# Shift of the hottest point of a wire by Thomson heat

## Statement

A homogeneous wire occupies $0\le x\le L$ and carries a steady, uniform current density $J$. Both ends are held at the temperature $T_0$. Its hottest point lies at

$$x_m=\frac1a\ln\frac{e^{aL}-1}{aL},\qquad a=\frac{\tau J}{k},\qquad \tau=T\frac{dS}{dT},\tag{1}$$

where $k$ is the thermal conductivity, $S$ the Seebeck coefficient and $\tau$ the Thomson coefficient. For $|aL|\ll1$ the shift from the middle is

$$\delta=x_m-\frac L2=\frac{aL^2}{24}\left[1-\frac{(aL)^2}{120}+O\big((aL)^4\big)\right].\tag{2}$$

Using $S$ in place of $\tau$ is an error that multiplies the leading term of the shift by $S/\tau$.

**Premises and conventions.**

- The state is steady, the temperature $T$ depends on $x$ alone, and no heat passes through the sides of the wire. A prime means $d/dx$.
- $J\ne0$ is the conventional current density, counted positive along $+x$.
- The conductivity $k>0$, the resistivity $\rho>0$ and the Thomson coefficient $\tau$ are constants. The Joule heat per unit volume, $\rho J^2$, is therefore uniform.
- $S$ is a function of temperature alone. With constant $\tau$ it is $S(T)=S_0+\tau\ln(T/T_0)$, where $S_0=S(T_0)$.

The linear thermoelectric laws, with Kelvin's relation $\Pi=ST$ for the Peltier coefficient, give the field $E$ and the heat flux $j_Q$:

$$E=\rho J+ST',\qquad j_Q=STJ-kT'.\tag{3}$$

Here $E=-\varphi'$, and $\varphi$ is the electrochemical potential of the carriers divided by their charge. The total energy flux is $j_Q+\varphi J$. In the steady state it is the same at every $x$, so conservation of energy reads

$$j_Q'=JE.\tag{4}$$

The abbreviations $\theta=T-T_0$ and $g=\rho J^2/k$ are used throughout.

## A wrong attempt

**The following attempt is wrong, and so is its answer.** Its equations carry the letter W.

The attempt argues that the current carries the heat flux $STJ$, and that $S$, measured in volts per kelvin, is the coefficient of the Thomson heat. With $S$ set to its value $S_0$ at the ends, the carried flux grows by $S_0JT'$ per unit length. Subtracting this from the Joule heat gives

$$kT''-S_0JT'+\rho J^2=0.\tag{W1}$$

With $b=S_0J/k$ this is $\theta''-b\theta'=-g$. The solution that vanishes at both ends is

$$\theta_w(x)=\frac gb\left[x-L\,\frac{e^{bx}-1}{e^{bL}-1}\right].\tag{W2}$$

Setting $\theta_w'=0$ gives the wrong position of the peak and, for $|bL|\ll1$, the wrong shift:

$$x_w=\frac1b\ln\frac{e^{bL}-1}{bL},\qquad \delta_w=x_w-\frac L2\approx\frac{S_0JL^2}{24k}.\tag{W3}$$

This answer has the dimension of a length, tends to the middle of the wire as $J\to0$, and changes the sign of its shift when the current is reversed. The correct result (1) has the same three properties, so none of them exposes the error.

## The symptom

**Equation (W3) predicts a shift in a wire whose Seebeck coefficient is constant, and conservation of energy forbids such a shift.**

To prove this, put $S=S_0\ne0$ at all temperatures. The two sides of (4) are then, by (3),

$$j_Q'=S_0JT'-kT'',\qquad JE=\rho J^2+S_0JT'.$$

The terms in $S_0$ cancel and leave $kT''=-\rho J^2$. The profile is the parabola

$$\theta=\tfrac12\,g\,x(L-x),\tag{5}$$

whose peak lies at $L/2$ whatever the value of $S_0$. The attempt instead moves the peak by an amount that grows with $S_0$.

The violation can be located. Define the energy defect per unit volume and time,

$$D=j_Q'-JE,$$

which vanishes for a profile that obeys (4). For constant $S$ it equals $-kT''-\rho J^2$. The wrong profile satisfies (W1) and therefore has $D=-S_0J\theta_w'$. Integration over the two halves of the wire gives

$$\int_0^{L/2}D\,dx=-S_0J\,\theta_w(L/2),\qquad \int_{L/2}^{L}D\,dx=+S_0J\,\theta_w(L/2).$$

For $S_0J>0$ energy disappears in the first half, and the same amount appears from nothing in the second. The two defects add to zero. An energy balance of the whole wire is thus satisfied by the wrong profile, while a balance of either half reveals the error.

## The faulty line

**The faulty line is (W1): the coefficient of $JT'$ must be $\tau=T\,dS/dT$.** The steps from (W1) to (W3) solve that faulty equation correctly.

For a general $S(T)$, the product rule and the chain rule applied to (3) give

$$j_Q'=SJT'+T\frac{dS}{dT}JT'-kT'',\qquad JE=\rho J^2+SJT'.$$

The carried flux $STJ$ changes along the wire for two reasons: $T$ changes, and $S$ changes with $T$. The first change, $SJT'$, equals the contribution of the thermoelectric part $ST'$ of the field to the electrical power density $JE$. It appears on both sides of (4) and drops out of the equation for the temperature. The second change, $\tau JT'$, has no counterpart in $JE$ and remains. For any profile, therefore,

$$D=\tau JT'-kT''-\rho J^2.\tag{6}$$

The attempt kept the term that cancels and omitted the term that remains. Since $S$ and $T\,dS/dT$ have the same unit, the exchange leaves the dimensions of the equation intact.

## The mended derivation

Setting $D=0$ in (6) gives the heat equation

$$kT''-\tau JT'+\rho J^2=0,\qquad\text{or}\qquad \theta''-a\theta'=-g.\tag{7}$$

The Thomson heat released per unit volume is $-\tau JT'$. For $\tau J>0$ it is negative where the temperature rises with $x$ and positive where the temperature falls.

**Profile.** For $a\ne0$ a particular solution of (7) is $gx/a$, and the homogeneous solutions are $1$ and $e^{ax}$. The condition $\theta(0)=0$ leaves $\theta=gx/a+C(e^{ax}-1)$. The condition $\theta(L)=0$ fixes $C=-gL/[a(e^{aL}-1)]$, so that

$$\theta(x)=\frac ga\left[x-L\,\frac{e^{ax}-1}{e^{aL}-1}\right].\tag{8}$$

**Position of the peak.** The derivatives of (8) are

$$\theta'=\frac ga\left[1-\frac{aL\,e^{ax}}{e^{aL}-1}\right],\qquad \theta''=-g\,\frac{aL\,e^{ax}}{e^{aL}-1}.$$

The quantities $aL$ and $e^{aL}-1$ have the same sign, so $\theta''<0$ for either sign of $a$. A strictly concave profile with equal end values has a single maximum, which lies inside the wire. There $\theta'=0$, or $e^{ax_m}=(e^{aL}-1)/(aL)$. Taking the logarithm proves (1).

**Shift.** Write $u=aL$. The identity $e^u-1=2e^{u/2}\sinh(u/2)$ turns (1) into

$$\delta=\frac Lu\,\ln\frac{\sinh(u/2)}{u/2}.\tag{9}$$

The logarithm is even in $u$ and positive for $u\ne0$. Hence $\delta$ is odd in $u$ and has the sign of $\tau J$: the peak moves with the conventional current for $\tau>0$ and against it for $\tau<0$. The resistivity does not enter (9).

The series $\ln(\sinh z/z)=z^2/6-z^4/180+O(z^6)$ with $z=u/2$ gives

$$\frac{\delta}{L}=\frac{u}{24}-\frac{u^3}{2880}+O(u^5),$$

which proves (2). For constant $S$ one has $\tau=0$, and the limit $u\to0$ returns the peak to the middle, in agreement with (5).

**Height of the peak.** Inserting $x_m$ into (8), and using $1/(e^u-1)=1/u-1/2+u/12-u^3/720+O(u^5)$, gives

$$\theta_m=\frac{gL^2}{u}\left[\frac{x_m}{L}-\frac1u+\frac1{e^u-1}\right]=\frac{gL^2}{8}\left[1-\frac{u^2}{72}+O(u^4)\right].\tag{10}$$

The Thomson heat thus changes the position of the peak in first order and its height in second order.

## Size of the error in a heavily doped silicon microbridge

### General measures of the error

The wrong results follow from (8), (9) and (10) when $u$ is replaced by $u_w=bL$. For small $|u|$ and $|u_w|$, and $\tau\ne0$, the ratio of the shifts is therefore

$$\frac{\delta_w}{\delta}\approx\frac{u_w}{u}=\frac{S_0}{\tau}.\tag{11}$$

By (6) and (W1), the wrong profile has the defect $D=(\tau-S_0)J\theta_w'$. Its rise at the middle is $\theta_w(L/2)=(gL^2/2u_w)\tanh(u_w/4)$. The defect of the first half of the wire, divided by the Joule heat of that half, is then

$$\Delta=\frac{(\tau-S_0)J\,\theta_w(L/2)}{\rho J^2L/2}=\left(\frac{\tau}{S_0}-1\right)\tanh\frac{u_w}{4}.\tag{12}$$

### Model for the two coefficients

The bridge is modelled as a p-type conductor with one parabolic band of effective mass $m^*$. The hole density $p$ is independent of temperature, and the mean free path is independent of energy. Let $q>0$ be the elementary charge, $\varepsilon$ the kinetic energy of a hole in units of $k_BT$, and $\eta$ the Fermi level in the same units, measured from the band edge into the band. The occupation is $f=1/(1+e^{\varepsilon-\eta})$, and the Fermi–Dirac integrals are

$$F_j(\eta)=\frac1{\Gamma(j+1)}\int_0^\infty\varepsilon^jf\,d\varepsilon\quad(j>-1),\qquad \frac{dF_j}{d\eta}=F_{j-1}.$$

In particular $F_0=\ln(1+e^\eta)$, and its derivative defines $F_{-1}=1/(1+e^{-\eta})$. The density fixes $\eta$ through

$$p=N_vF_{1/2}(\eta),\qquad N_v=2\left(\frac{m^*k_BT}{2\pi\hbar^2}\right)^{3/2}.\tag{13}$$

In the relaxation-time form of the Boltzmann equation, $S$ is $k_B/q$ times the mean of $\varepsilon-\eta$, weighted by the contribution of each energy to the conductivity. The weight is $-\partial f/\partial\varepsilon$ times the product of the density of states ($\propto\varepsilon^{1/2}$), the squared speed ($\propto\varepsilon$) and the relaxation time ($\propto\varepsilon^{-1/2}$). Integration by parts gives

$$S=\frac{k_B}{q}\,\frac{\int_0^\infty\varepsilon(\varepsilon-\eta)(-\partial f/\partial\varepsilon)\,d\varepsilon}{\int_0^\infty\varepsilon\,(-\partial f/\partial\varepsilon)\,d\varepsilon}=\frac{k_B}{q}\left(\frac{2F_1}{F_0}-\eta\right).\tag{14}$$

Differentiating (13) at fixed $p$ gives $T\,d\eta/dT=-\tfrac32F_{1/2}/F_{-1/2}$. Differentiating (14) gives $dS/d\eta=(k_B/q)(1-2F_1F_{-1}/F_0^2)$. The product of the two is

$$\tau=\frac{3k_B}{2q}\,\frac{F_{1/2}}{F_{-1/2}}\left(\frac{2F_1F_{-1}}{F_0^2}-1\right).\tag{15}$$

Both coefficients are evaluated at $T_0$, and $\tau$ is held at that value along the bridge, as the premises require.

### Numbers

The bridge has a length of 200 µm, its ends are at 300 K, and it carries a current density of 10⁸ A/m². The assumed parameters of the model are a hole density of 10¹⁹ cm⁻³, an effective mass of 0.8 electron masses and a resistivity of 10⁻⁴ Ω m. The model gives the bridge the thermal conductivity of bulk silicon, 130 W/(m K) (compiled value, Ioffe Institute). All results below belong to this model.

Equation (13) gives $\eta$ = −0.390, and (14), (15), (9) and (10) give the following values.

| Quantity | Wrong attempt | Mended derivation |
|---|---|---|
| Coefficient of $JT'$ (µV/K) | $S_0$ = 230 | $\tau$ = 120 |
| Dimensionless parameter | $u_w$ = 0.0353 | $u$ = 0.0184 |
| Shift of the peak along the current (nm) | 294 | 153 |
| Temperature rise at the peak (K) | 38.5 | 38.5 |

The attempt places the peak 141 nm too far downstream. Its shift is 1.92 times the correct one, in agreement with (11). By (12), it loses 0.42 % of the Joule heat of the first half of the bridge. The two peak temperatures differ by 0.49 mK, because the error enters (10) in second order.

### Dependence on doping

The next table adds two higher assumed hole densities, with $J$, $L$, $k$, $m^*$ and $T_0$ unchanged.

| $p$ (cm⁻³) | $\eta$ | $S_0$ (µV/K) | $\tau$ (µV/K) | $\delta_w$ (nm) | $\delta$ (nm) | $\delta_w/\delta$ |
|---|---|---|---|---|---|---|
| 10¹⁹ | −0.390 | 230 | 120 | 294 | 153 | 1.92 |
| 3 × 10¹⁹ | 1.09 | 147 | 104 | 188 | 134 | 1.41 |
| 10²⁰ | 3.55 | 75.4 | 71.1 | 96.6 | 91.1 | 1.06 |

The ratio of the shifts falls from row to row. Its behaviour at the two extremes of doping follows from (14) and (15).

For $\eta\to-\infty$ each $F_j$ approaches $e^\eta$, so $S\approx(k_B/q)(2-\eta)$ and $\tau\to3k_B/2q$. The factor $S_0/\tau\approx\tfrac23(2-\eta)$ then grows logarithmically as the density falls.

For $\eta\gg1$ the Sommerfeld expansion gives $F_0\approx\eta$ and $F_1\approx\eta^2/2+\pi^2/6$, so $S\approx\pi^2k_B/(3q\eta)$. At fixed density $\eta\propto1/T$ to leading order. Then $S\propto T$, and $T\,dS/dT$ equals $S$ to that order. In this limit the wrong coefficient has the same value as the right one, so agreement of (W3) with the position of the peak in a strongly degenerate bridge does not establish (W1).

The Fermi level $\eta$, which rises with the hole density, is varied in the plot of the leading terms of the two shifts, $\delta_w\approx S_0JL^2/24k$ and $\delta\approx\tau JL^2/24k$, at fixed $L$ = 200 µm, $J$ = 10⁸ A/m² and $k$ = 130 W/(m K). Toward low density the correct shift levels off at 166 nm, while the wrong one keeps growing. The two differ by a factor of 1.92 at the marked level $\eta$ = −0.390 of the first row of the table, and they nearly coincide on the degenerate side.

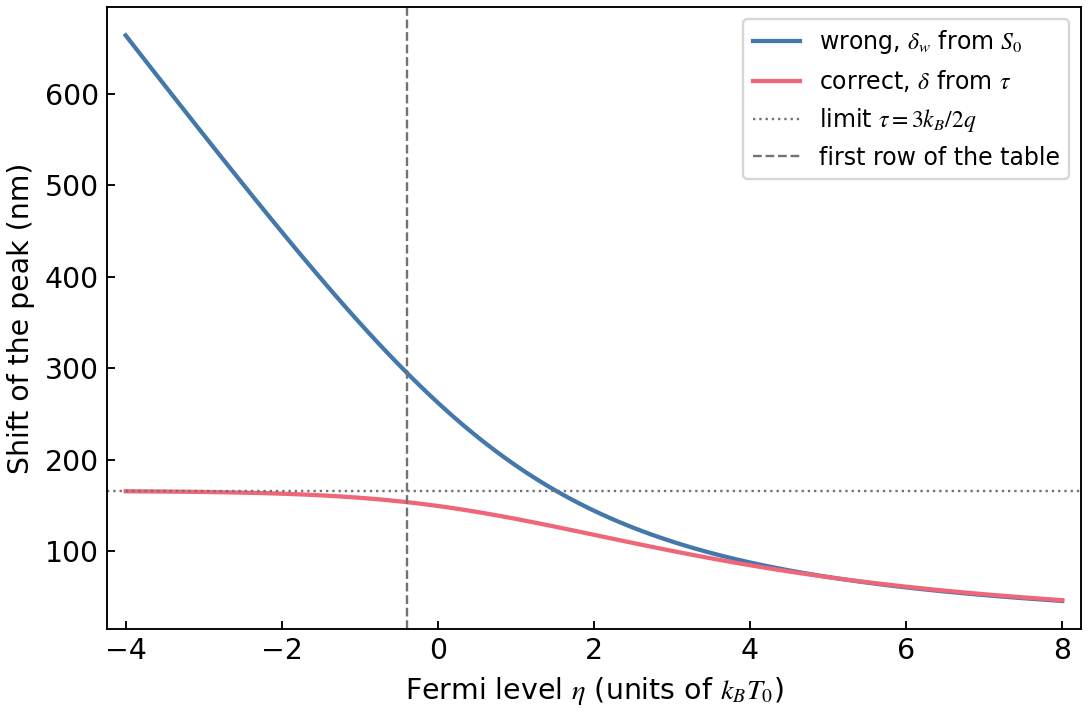

